## Natural-barrier crossover for an HF pulse on HfO₂

### Problem

During a pulse, HF can convert the surface of HfO₂ into a retained fluorinated layer (self-limiting path, SL) or remove the oxide as gaseous HfF₄ (continuous etching, SE). Per mole of HF,

$$\text{SL:}\quad \tfrac14\,\mathrm{HfO_2(s)}+\mathrm{HF(g)}\to\tfrac14\,\mathrm{HfF_4(surf)}+\tfrac12\,\mathrm{H_2O(g)}$$

$$\text{SE:}\quad \tfrac14\,\mathrm{HfO_2(s)}+\mathrm{HF(g)}\to\tfrac14\,\mathrm{HfF_4(g)}+\tfrac12\,\mathrm{H_2O(g)}$$

The model uses these assumed standard reaction values, taken as independent of temperature:

| Path | $\Delta H$ in kJ/mol HF | $\Delta S$ in J/(mol HF K) |
|---|---:|---:|
| SL | −50 | −65 |
| SE | 12 | −20 |

The partial pressures are held at 100 Pa for HF, 0.01 Pa for H₂O and 0.0001 Pa for HfF₄. The standard pressure is $p^\circ$ = 100000 Pa. Gases are ideal, and HfO₂ and the fluorinated layer have unit activity.

Find the crossover temperature $T_x$ and the path with the lower reaction free energy at 550 K and at 800 K.

### Solution

**Result.** The free energies cross at

$$T_x=\frac{\Delta H_{SE}-\Delta H_{SL}}{\sigma},\qquad \sigma=\Delta S_{SE}-\Delta S_{SL}+R\ln\frac{Q_{SL}}{Q_{SE}}.$$

Here $T_x$ = 704 K. The self-limiting path is favoured at 550 K, and continuous etching at 800 K.

**Derivation.** For an ideal gas at constant temperature, $d\mu=RT\,dp/p$, so $\mu=\mu^\circ+RT\ln(p/p^\circ)$. Summing the chemical potentials with their stoichiometric coefficients gives, for each path $j$,

$$\Delta G_j=\Delta H_j-T\Delta S_j+RT\ln Q_j.$$

With $a_i=p_i/p^\circ$, the quotients are

$$Q_{SL}=\frac{a_{\mathrm{H_2O}}^{1/2}}{a_{\mathrm{HF}}},\qquad Q_{SE}=\frac{a_{\mathrm{HfF_4}}^{1/4}\,a_{\mathrm{H_2O}}^{1/2}}{a_{\mathrm{HF}}}.$$

Subtraction gives

$$\Delta G_{SE}-\Delta G_{SL}=\Delta H_{SE}-\Delta H_{SL}-T\sigma .$$

For $\sigma\ne0$, setting this difference to zero yields $T_x$, and the difference becomes $\sigma(T_x-T)$. If $\sigma>0$, continuous etching therefore has the lower free energy above $T_x$; if $\sigma<0$, it has the lower free energy below $T_x$.

The HF and H₂O pressures cancel in the ratio of quotients:

$$\frac{Q_{SL}}{Q_{SE}}=a_{\mathrm{HfF_4}}^{-1/4}.$$

They leave $T_x$ unchanged but enter each $\Delta G_j$.

**Numbers.** The enthalpy difference is 62 kJ/mol. The standard entropy difference is 45 J/(mol K), and the pressure term is 43.1 J/(mol K). Their sum is $\sigma$ = 88.1 J/(mol K), which is positive. Converting the enthalpy difference to 62000 J/mol and dividing by $\sigma$ gives $T_x$ = 704 K.

The quotients are $Q_{SL}$ = 0.316 and $Q_{SE}$ = 0.00178. Inserting them into $\Delta G_j$ gives:

| $T$ in K | $\Delta G_{SL}$ in kJ/mol HF | $\Delta G_{SE}$ in kJ/mol HF | Favoured path |
|---:|---:|---:|---|
| 550 | −19.5 | −5.96 | self-limiting |
| 800 | −5.66 | −14.1 | continuous |

At both temperatures the favoured reaction has $\Delta G<0$, so it is thermodynamically allowed to proceed forward at the stated pressures.

Setting $\Delta G_{SE}-\Delta G_{SL}$ to zero locates the crossing of the two free-energy lines, plotted against temperature with the pressures held at 100 Pa for HF, 0.01 Pa for H₂O and 0.0001 Pa for HfF₄. The self-limiting line rises with temperature and the continuous-etching line falls, so the lower free energy passes from the first path to the second at $T_x$ = 704 K.

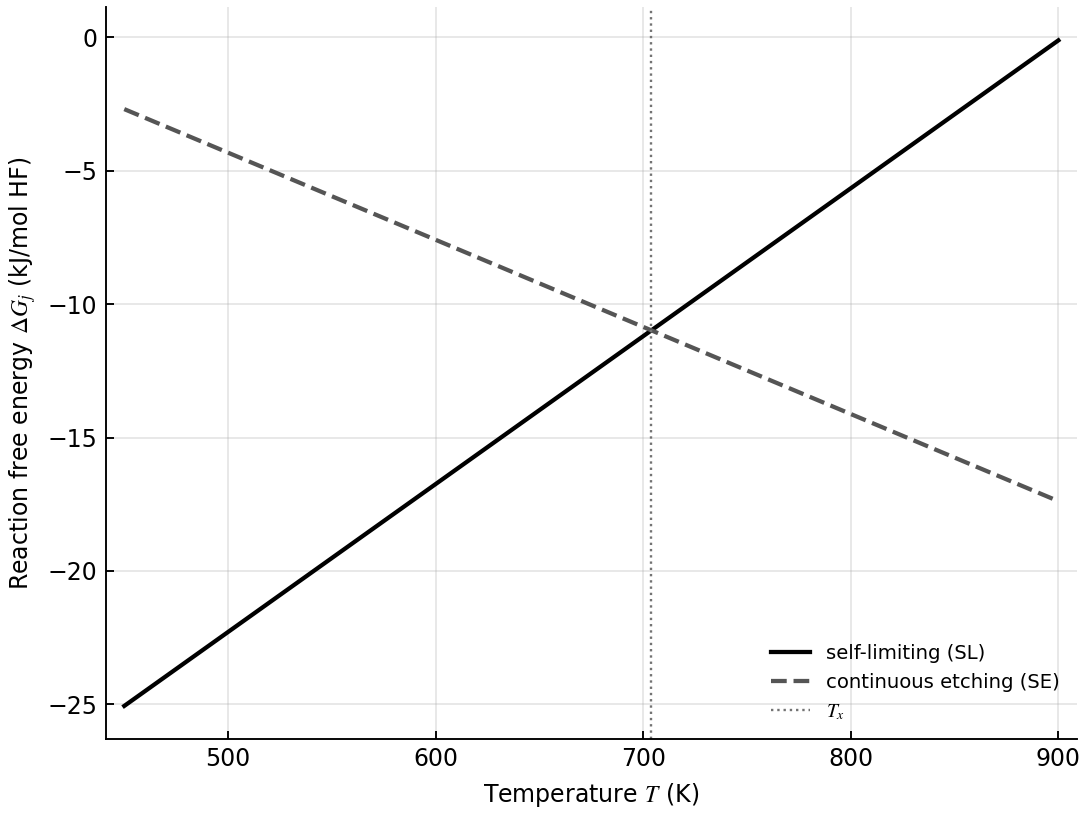

